# Body-factor linearisation: the assumption of a linear depletion charge

## 1. Premises and conventions

- n-channel MOSFET, uniform acceptor density $N_A$, long channel (gradual-channel approximation).
- Constant mobility $\mu$; drift current in strong inversion.
- Charges per area $Q_i$ (electrons) and $Q_d$ (ionised acceptors) are written as positive magnitudes. $I_D$ is positive into the drain.
- $V$ is the channel voltage relative to the source: $V=0$ at the source, $V=V_{DS}$ at the drain. $V_{SB}\ge 0$ is the source-to-body voltage.
- The surface potential relative to the neutral body is pinned at $\phi_0+V_{SB}+V$.
- Beyond saturation the current keeps its saturation value (no channel shortening).

Abbreviations:

$$u=\phi_0+V_{SB},\qquad s_0=\sqrt{u},\qquad \gamma=\frac{\sqrt{2q\varepsilon_s N_A}}{C_{ox}},\qquad \beta=\mu C_{ox}\frac{W}{L}.$$

Here $q$ is the elementary charge, $\varepsilon_s$ the permittivity of silicon, $C_{ox}$ the oxide capacitance per area, $W$ the channel width and $L$ its length.

**Assumption examined:** the depletion charge grows linearly with $V$, with the slope it has at the source.

## 2. Where it enters

The depletion approximation gives

$$\frac{Q_d}{C_{ox}}=\gamma\sqrt{u+V}.$$

The gate-to-body voltage is the sum of flat-band voltage, surface potential and oxide drop:

$$V_{GS}+V_{SB}=V_{FB}+u+V+\frac{Q_i+Q_d}{C_{ox}}.$$

Define $V_T=V_{FB}+\phi_0+\gamma s_0$ and $V_{GT}=V_{GS}-V_T$. Then

$$\frac{Q_i}{C_{ox}}=V_{GT}-V-\gamma\left(\sqrt{u+V}-s_0\right).$$

Current continuity gives $I_D=\beta\int_0^{V_{DS}}(Q_i/C_{ox})\,dV$. With the square root kept, this is the bulk-charge current:

$$I_{bulk}=\beta\left\{V_{GT}V_{DS}-\frac{V_{DS}^2}{2}-\gamma\left[\frac23\left((u+V_{DS})^{3/2}-u^{3/2}\right)-s_0V_{DS}\right]\right\}.$$

The assumption enters one step earlier, in the integrand:

$$\sqrt{u+V}\;\to\; s_0+\frac{V}{2s_0}.$$

The inversion charge becomes $C_{ox}(V_{GT}-mV)$, and

$$I_{lin}=\beta\left[V_{GT}V_{DS}-\frac{m}{2}V_{DS}^2\right],\qquad m=1+\frac{\gamma}{2\sqrt{\phi_0+V_{SB}}}.$$

The charge at the drain vanishes at $V_{DSsat}=V_{GT}/m$, so $I_{Dsat}=\beta V_{GT}^2/(2m)$.

## 3. Sign of the error

Write $s=\sqrt{u+V}$. Since $V=s^2-s_0^2$,

$$s_0+\frac{V}{2s_0}-s=\frac{(s-s_0)^2}{2s_0}\ge 0.$$

- The tangent lies above the square root for $V>0$.
- The linear form therefore puts too much charge into the depletion layer and too little into the channel.
- Hence $I_{lin}<I_{bulk}$ at equal $V_{GT}$ and $V_{DS}>0$, up to the linear pinch-off.

Dropping the slope as well ($Q_d$ fixed at its source value, $m=1$) errs the other way, because $s>s_0$ for $V>0$. The two approximations bracket the bulk-charge current. The same order holds for the saturation currents, since each is the maximum of its current over $V_{DS}$.

## 4. First correction at fixed drain voltage

Let $V_{DS}\le V_{GT}/m$ throughout this section. Keep one more term of the Taylor series:

$$\sqrt{u+V}=s_0+\frac{V}{2s_0}-\frac{V^2}{8u^{3/2}}+\dots$$

The channel charge gains $C_{ox}\gamma V^2/(8u^{3/2})$. Integration from 0 to $V_{DS}$ gives

$$\boxed{\,I_{bulk}-I_{lin}\simeq\frac{\beta\gamma V_{DS}^3}{24\,(\phi_0+V_{SB})^{3/2}}\,}$$

The next term in the current difference is $-\beta\gamma V_{DS}^4/(64u^{5/2})$. The series for the square root diverges for $V>u$; the closed form below avoids it.

**Closed form.** Use $dV=2s\,ds$ and let $s_D=\sqrt{u+V_{DS}}$:

$$I_{bulk}-I_{lin}=\frac{\beta\gamma}{s_0}\int_{s_0}^{s_D}s(s-s_0)^2ds=\beta\gamma\,\frac{(s_D-s_0)^3(s_0+3s_D)}{12s_0}.$$

Insert $s_D-s_0=V_{DS}/(s_D+s_0)$ and set $r=s_D/s_0=\sqrt{1+V_{DS}/u}$. The result is the cubic term times a reduction factor:

$$I_{bulk}-I_{lin}=\frac{\beta\gamma V_{DS}^3}{24u^{3/2}}\,F(r),\qquad F(r)=\frac{2(1+3r)}{(1+r)^3}.$$

- $F(1)=1$: the cubic term is recovered for small $V_{DS}/u$.
- $F'(r)=-12r/(1+r)^4<0$: the cubic term overstates the correction for $0<V_{DS}\le V_{GT}/m$.

**Reading as a body factor.** The corrected current keeps the form $\beta[V_{GT}V_{DS}-\bar m V_{DS}^2/2]$ if

$$\bar m=m-\frac{\gamma V_{DS}}{12u^{3/2}}F(r).$$

The effective body factor is smaller than the source value and depends on $V_{DS}$.

## 5. First correction in saturation

The pinch-off voltage itself moves. Let $d=\sqrt{u+V_{DSsat}}-s_0$ for the bulk-charge model. Zero channel charge at the drain means

$$V_{GT}=d^2+2s_0d+\gamma d=d^2+2ms_0d,$$

with the positive root

$$d=\sqrt{m^2u+V_{GT}}-ms_0,\qquad V_{DSsat}=d^2+2s_0d.$$

Expand for small $V_{GT}$ at fixed $u$ and $\gamma$:

$$V_{DSsat}=\frac{V_{GT}}{m}+\frac{\gamma V_{GT}^2}{8m^3u^{3/2}}+\dots$$

At the maximum, $\partial I_D/\partial V_{DS}=0$. At fixed $V_{DS}$, $\partial I_D/\partial V_{GT}=\beta V_{DS}$. Therefore

$$\frac{dI_{Dsat}}{dV_{GT}}=\beta V_{DSsat}.$$

Integration from $V_{GT}=0$, where the current of this model vanishes, gives

$$I_{Dsat}=\frac{\beta V_{GT}^2}{2m}+\frac{\beta\gamma V_{GT}^3}{24m^3u^{3/2}}+\dots$$

The second term is the boxed correction evaluated at $V_{DS}=V_{GT}/m$. The shift of the pinch-off voltage does not contribute at this order, because the current is stationary there. The relative correction is

$$\frac{\Delta I_{Dsat}}{I_{Dsat}}\simeq\frac{\gamma V_{GT}}{12m^2u^{3/2}}.$$

For a value without truncation, integrate by parts; the boundary term vanishes at both ends:

$$\frac{I_{Dsat}}{\beta}=\int_0^d(x^2+2s_0x)(2ms_0+2x)\,dx=\frac{d^4}{2}+\frac{(2m+4)s_0d^3}{3}+2mu\,d^2.$$

## 6. Size in a 1.8 V silicon nMOSFET

**Inputs**

- $N_A$ = 3 × 10¹⁷ cm$^{-3}$, oxide thickness 5 nm, $V_{GS}=V_{DS}$ = 1.8 V, $V_{SB}=0$.
- Relative permittivity of silicon: 11.7 (compiled value, Ioffe Institute, 300 K).
- Assumed model parameters: relative oxide permittivity 3.9, $\phi_0$ = 0.9 V, $V_{FB}$ = −0.9 V.

The results below belong to this model device.

**Derived parameters**

- $\gamma$ = 0.457 V$^{1/2}$ and $m$ = 1.24.
- $V_T$ = 0.433 V and $V_{GT}$ = 1.37 V.
- Linear pinch-off: $V_{GT}/m$ = 1.10 V.

**Below saturation.** Corrections are relative to $I_{lin}$ at the same $V_{DS}$.

The plot below shows the cubic term and the closed form against $V_{DS}$, up to just below the linear pinch-off, for the model device at $V_{GS}$ = 1.8 V and $V_{SB}=0$. The two curves nearly coincide at small $V_{DS}$ and separate as it grows, with the cubic term above the closed form.

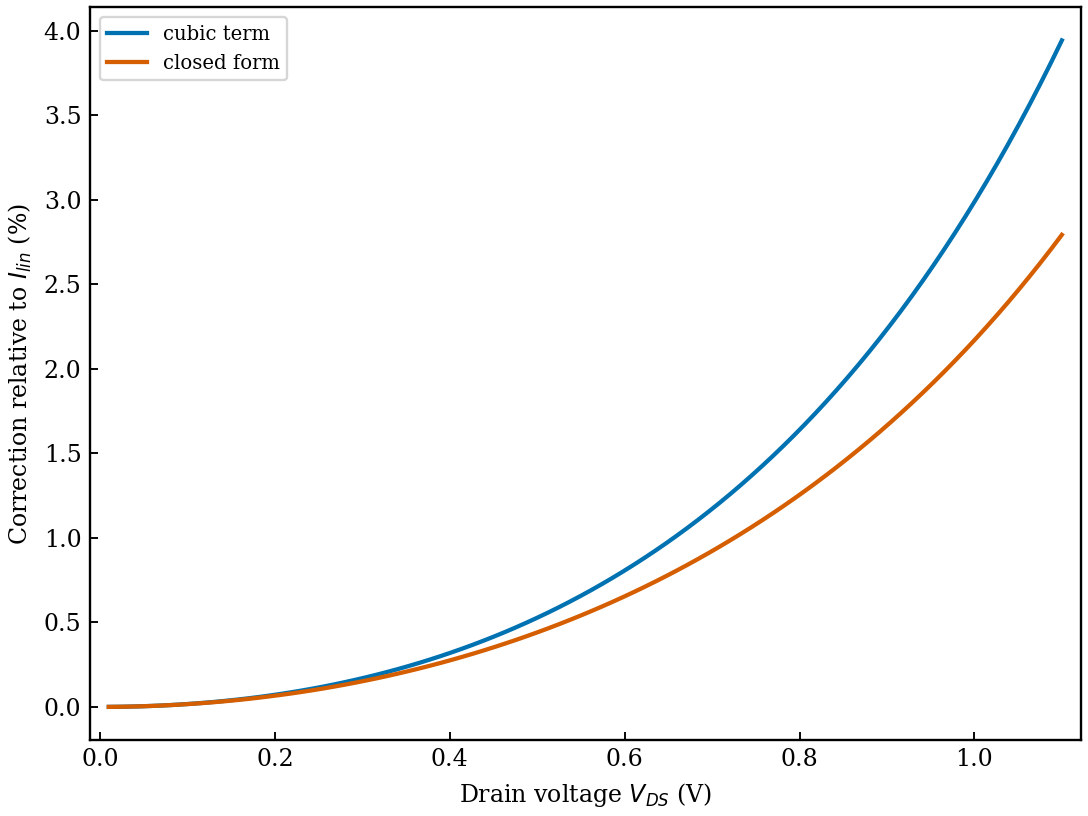

| $V_{DS}$ (V) | $I_{lin}/\beta$ (V²) | cubic term (%) | closed form (%) | $F$ |
|---|---|---|---|---|
| 0.2 | 0.248 | 0.0718 | 0.0664 | 0.925 |
| 0.6 | 0.597 | 0.807 | 0.654 | 0.810 |
| 1.0 | 0.746 | 2.99 | 2.17 | 0.726 |

**In saturation**

The drain supply exceeds the pinch-off voltage in both models. The cubic term must therefore be evaluated at $V_{GT}/m$, not at the supply voltage.

| Quantity | linearised | bulk-charge |
|---|---|---|
| $V_{DSsat}$ (V) | 1.10 | 1.15 |
| $I_{Dsat}/\beta$ (V²) | 0.752 | 0.775 |

- First correction to $I_{Dsat}$: +3.96 %.
- Full difference between the two models: +2.96 %, relative to the linearised value.
- The first correction is too large by a factor of 1.34.
- At the linear pinch-off, $V_{DS}/u$ = 1.22. This exceeds 1, so adding further Taylor terms in $V_{DS}/u$ does not converge there.
- At that voltage the effective body factor is $\bar m$ = 1.21, against $m$ = 1.24.

**Comparison with a fixed depletion charge.** Setting $m=1$ gives $I_{Dsat}/\beta=V_{GT}^2/2$ = 0.934 V², which is 20.5 % above the bulk-charge value. In this device the source slope overcorrects that error, and the curvature of the square root raises the current back to the bulk-charge value.

## 7. Effect of body bias

The relative first correction can be written

$$\frac{\gamma V_{GT}}{12\,s_0\,(s_0+\gamma/2)^2}.$$

The denominator grows with $V_{SB}$. At fixed $V_{GS}$, $V_{GT}$ also falls, because $V_T$ contains $\gamma s_0$. Both effects reduce the relative correction while $V_{GT}>0$.

For the same device with $V_{SB}$ = 1 V and unchanged $V_{GS}$ and $V_{DS}$:

- $V_{GT}$ = 1.17 V, $m$ = 1.17.
- First correction: +1.25 %.
- Full difference: +1.08 %.

## 8. Summary

- The assumption enters when $\gamma\sqrt{u+V}$ is replaced by its tangent at the source.
- The tangent overstates the depletion charge, so the linearised current is too low.
- First correction at fixed $V_{DS}$: $+\beta\gamma V_{DS}^3/(24u^{3/2})$. In saturation, $V_{DS}$ is replaced by $V_{GT}/m$.
- For $V_{DS}\le V_{GT}/m$, the factor $F(r)$ turns the cubic term into the full difference at fixed $V_{DS}$, even where $V_{DS}>u$.